## Appendix: dc and optical scattering rates of a correlated two-dimensional channel

### Problem

A conducting two-dimensional channel is modelled by one half-filled narrow band with an on-site repulsion $U$, on the metallic side of its Mott transition. Its self-energy $\Sigma(\varepsilon)$ is local, as in dynamical mean-field theory (DMFT). Energies $\varepsilon$ are measured from the Fermi level, $\Sigma$ is retarded, and at low energy

$$
\mathrm{Re}\,\Sigma(\varepsilon)-\mathrm{Re}\,\Sigma(0)=\left(1-\frac1Z\right)\varepsilon,\qquad
-Z\,\mathrm{Im}\,\Sigma(\varepsilon)=\Gamma(\varepsilon)=a\left[\varepsilon^2+(\pi k_BT)^2\right]. \tag{1}
$$

Here $Z$ is the quasiparticle weight and $a$ is an inverse energy. Near the transition the model takes $\mathrm{Im}\,\Sigma/D$ to depend on energy and temperature through $\varepsilon/(ZD)$ and $k_BT/(ZD)$ alone, where $D$ is the half-width of the bare band:

$$
-\mathrm{Im}\,\Sigma=cD\,\frac{\varepsilon^2+(\pi k_BT)^2}{(ZD)^2}
\quad\Rightarrow\quad a=\frac{c}{ZD}. \tag{2}
$$

The number $c$ and the bare band do not depend on $U$.

All material parameters are assumed values of the model:

| Quantity | Value |
|---|---|
| half-width $D$ | 0.5 eV |
| coefficient $c$ | 0.5 |
| bare density of states per area at the Fermi level, both spins, $N_0$ | 10 eV⁻¹ nm⁻² |
| root-mean-square bare velocity along the current, $v$ | 10⁵ m/s |
| quasiparticle weight at the smaller repulsion, $Z_1$ | 0.3 |
| quasiparticle weight at the larger repulsion, $Z_2$ | 0.15 |

The temperature is $T=$ 10 K and the photon energy is $\hbar\omega=$ 10 meV. For both values of $Z$, find

1. the dc scattering rate and the sheet resistance;
2. the optical scattering rate;
3. the coefficient $A$ in $R_s=AT^2$, the specific-heat coefficient $\gamma$ per area, and $A/\gamma^2$.

### Solution

**The bubble.** The band energy is even in momentum and the velocity is odd. With a local irreducible vertex, each vertex correction to the uniform current contains a momentum sum of the velocity times an even function. This sum vanishes, so the conductivity is the bubble of two full propagators. With $N_0v^2$ constant over the energies involved,

$$
\mathrm{Re}\,\sigma(\omega)=\pi\hbar e^2N_0v^2\int d\varepsilon\,\frac{f(\varepsilon)-f(\varepsilon+\hbar\omega)}{\hbar\omega}\int d\xi\,\mathcal A(\xi,\varepsilon)\,\mathcal A(\xi,\varepsilon+\hbar\omega),
$$

where $f$ is the Fermi function and $\xi$ is the bare band energy, shifted by $\mathrm{Re}\,\Sigma(0)$ so that $\xi=0$ at the Fermi level. By (1), the spectral function $\mathcal A$ is a normalised Lorentzian in $\xi$, with centre $\varepsilon/Z$ and half-width $\Gamma(\varepsilon)/Z$. The $\xi$ integral is extended to the whole real axis. The convolution of two Lorentzians is a Lorentzian whose half-width is the sum of theirs, so

$$
\mathrm{Re}\,\sigma(\omega)=\hbar K\int d\varepsilon\,\frac{f(\varepsilon)-f(\varepsilon+\hbar\omega)}{\hbar\omega}\,\frac{S}{(\hbar\omega)^2+S^2},\qquad K=e^2N_0v^2Z, \tag{3}
$$

with $S=\Gamma(\varepsilon)+\Gamma(\varepsilon+\hbar\omega)$. The rates are defined by comparison with the Drude form $\sigma=K/(1/\tau-i\omega)$.

**The dc rate.** For $\omega\to0$ the Fermi factor becomes $-f'(\varepsilon)$ and $S\to2\Gamma(\varepsilon)$. With $x=\varepsilon/k_BT$,

$$
\tau_{dc}=\frac{\sigma(0)}{K}=\frac{\hbar}{2a(k_BT)^2}\,J,\qquad J=\int_{-\infty}^{\infty}\frac{dx}{4\cosh^2(x/2)}\,\frac1{x^2+\pi^2}.
$$

To find $J$, write $1/(x^2+\pi^2)=\pi^{-1}\int_0^\infty e^{-\pi t}\cos(xt)\,dt$. The thermal factor has the Fourier transform $\pi t/\sinh(\pi t)$. With $y=\pi t$,

$$
J=\frac1{\pi^2}\int_0^\infty\frac{y\,e^{-y}}{\sinh y}\,dy=\frac2{\pi^2}\sum_{n=1}^\infty\int_0^\infty y\,e^{-2ny}\,dy=\frac1{2\pi^2}\sum_{n=1}^\infty\frac1{n^2}=\frac1{12}.
$$

Hence

$$
\frac{\hbar}{\tau_{dc}}=24\,a\,(k_BT)^2,\qquad R_s=\frac1{K\tau_{dc}}=\frac{24\,a\,(k_BT)^2}{\hbar e^2N_0v^2Z}. \tag{4}
$$

**The optical rate.** For $\omega\tau\gg1$ the Drude form gives $\mathrm{Re}\,\sigma=K/(\omega^2\tau)$, and the last factor in (3) becomes $S/(\hbar\omega)^2$. Therefore

$$
\frac{\hbar}{\tau_{opt}}=\int d\varepsilon\,\frac{f(\varepsilon)-f(\varepsilon+\hbar\omega)}{\hbar\omega}\,\left[\Gamma(\varepsilon)+\Gamma(\varepsilon+\hbar\omega)\right].
$$

Set $\varepsilon=u-\hbar\omega/2$. The bracket becomes $a[2u^2+(\hbar\omega)^2/2+2(\pi k_BT)^2]$. The Fermi factor is a normalised weight in $u$. It is a uniform average, over shifts between $-\hbar\omega/2$ and $\hbar\omega/2$, of the thermal factor $-f'$, whose variance is $(\pi k_BT)^2/3$. Thus the mean of $u^2$ is $(\hbar\omega)^2/12+(\pi k_BT)^2/3$, and

$$
\frac{\hbar}{\tau_{opt}}=\frac{2a}{3}\left[(\hbar\omega)^2+(2\pi k_BT)^2\right]. \tag{5}
$$

Setting $\omega=0$ in (5) gives $(8\pi^2/3)\,a(k_BT)^2$, which exceeds the dc rate by the factor $\pi^2/9=$ 1.10. Formula (5) averages the rate over energy, whereas the dc conductivity averages its inverse.

**Dependence on $Z$.** Inserting (2) into (4) gives

$$
A=\frac{R_s}{T^2}=\frac{24\,c\,k_B^2}{\hbar e^2N_0v^2D}\,\frac1{Z^2}. \tag{6}
$$

One factor $1/Z$ comes from the scattering rate and the other from the Drude weight $K$. The quasiparticle density of states is $N_0/Z$, so the Sommerfeld formula gives

$$
\gamma=\frac{\pi^2k_B^2N_0}{3Z},\qquad
\frac{A}{\gamma^2}=\left(\frac{3}{\pi^2}\right)^2\frac{24\,c}{\hbar e^2k_B^2N_0^3v^2D}. \tag{7}
$$

$Z$ cancels. Since $c$, $D$, $N_0$ and $v$ do not depend on $U$, neither does $A/\gamma^2$.

**Numbers.** The thermal energy is $k_BT=$ 0.862 meV. For $Z_1$, equation (2) gives $a=$ 3.33 eV⁻¹, and (4) gives

$$
\frac{\hbar}{\tau_{dc}}=24\,a\,(k_BT)^2,
$$

which equals 0.0594 meV. The Drude weight is $K=$ 4.81 × 10⁹ Ω⁻¹ s⁻¹, and $1/(K\tau_{dc})$ is then 18.8 Ω. The remaining entries follow from (4) to (7) in the same way.

| Quantity | $Z_1$ | $Z_2$ |
|---|---|---|
| $a$ (eV⁻¹) | 3.33 | 6.67 |
| $\hbar/\tau_{dc}$ (meV) | 0.0594 | 0.119 |
| $\tau_{dc}$ (ps) | 11.1 | 5.54 |
| $R_s$ (Ω) | 18.8 | 75.1 |
| $\hbar/\tau_{opt}$ (meV) | 0.287 | 0.575 |
| $\omega\tau_{opt}$ | 34.8 | 17.4 |
| $A$ (Ω K⁻²) | 0.188 | 0.751 |
| $\gamma$ (J K⁻² m⁻²) | 1.30 × 10⁻⁷ | 2.61 × 10⁻⁷ |
| $A/\gamma^2$ (Ω K² m⁴ J⁻²) | 1.10 × 10¹³ | 1.10 × 10¹³ |

**Check of the optical limit.** Integrating (3) numerically without expanding in $S/\hbar\omega$ gives values of $\omega^2\,\mathrm{Re}\,\sigma/K$ that lie below $1/\tau_{opt}$ from (5) by 0.11 % for $Z_1$ and 0.43 % for $Z_2$. The ratio $\hbar\omega/(ZD)$, which must be small for (1), is 0.067 and 0.13.

**Result.** Halving $Z$ doubles both scattering rates and $\gamma$, quadruples $A$, and leaves $A/\gamma^2$ unchanged.

The plot below shows the dc rate (4) and the optical rate (5) against temperature for $Z_1=$ 0.3 and $Z_2=$ 0.15, with the photon energy held at $\hbar\omega=$ 10 meV. On cooling, the dc rate keeps falling as $T^2$, while the optical rate levels off at $2a(\hbar\omega)^2/3$, which is set by the photon energy. Halving $Z$ shifts both curves upwards by the same factor of 2 at every temperature.

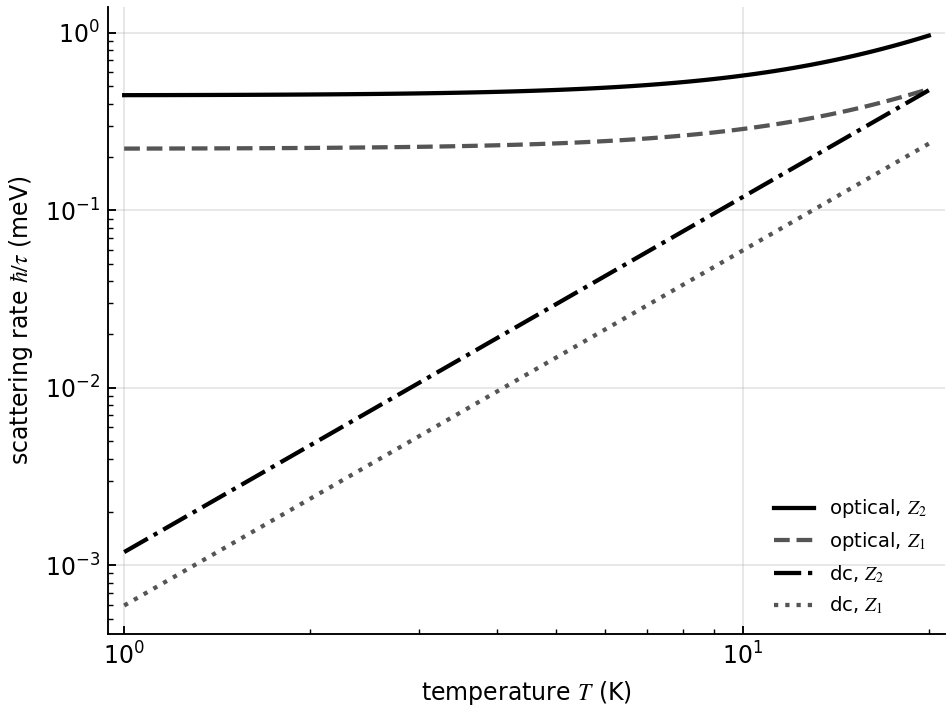

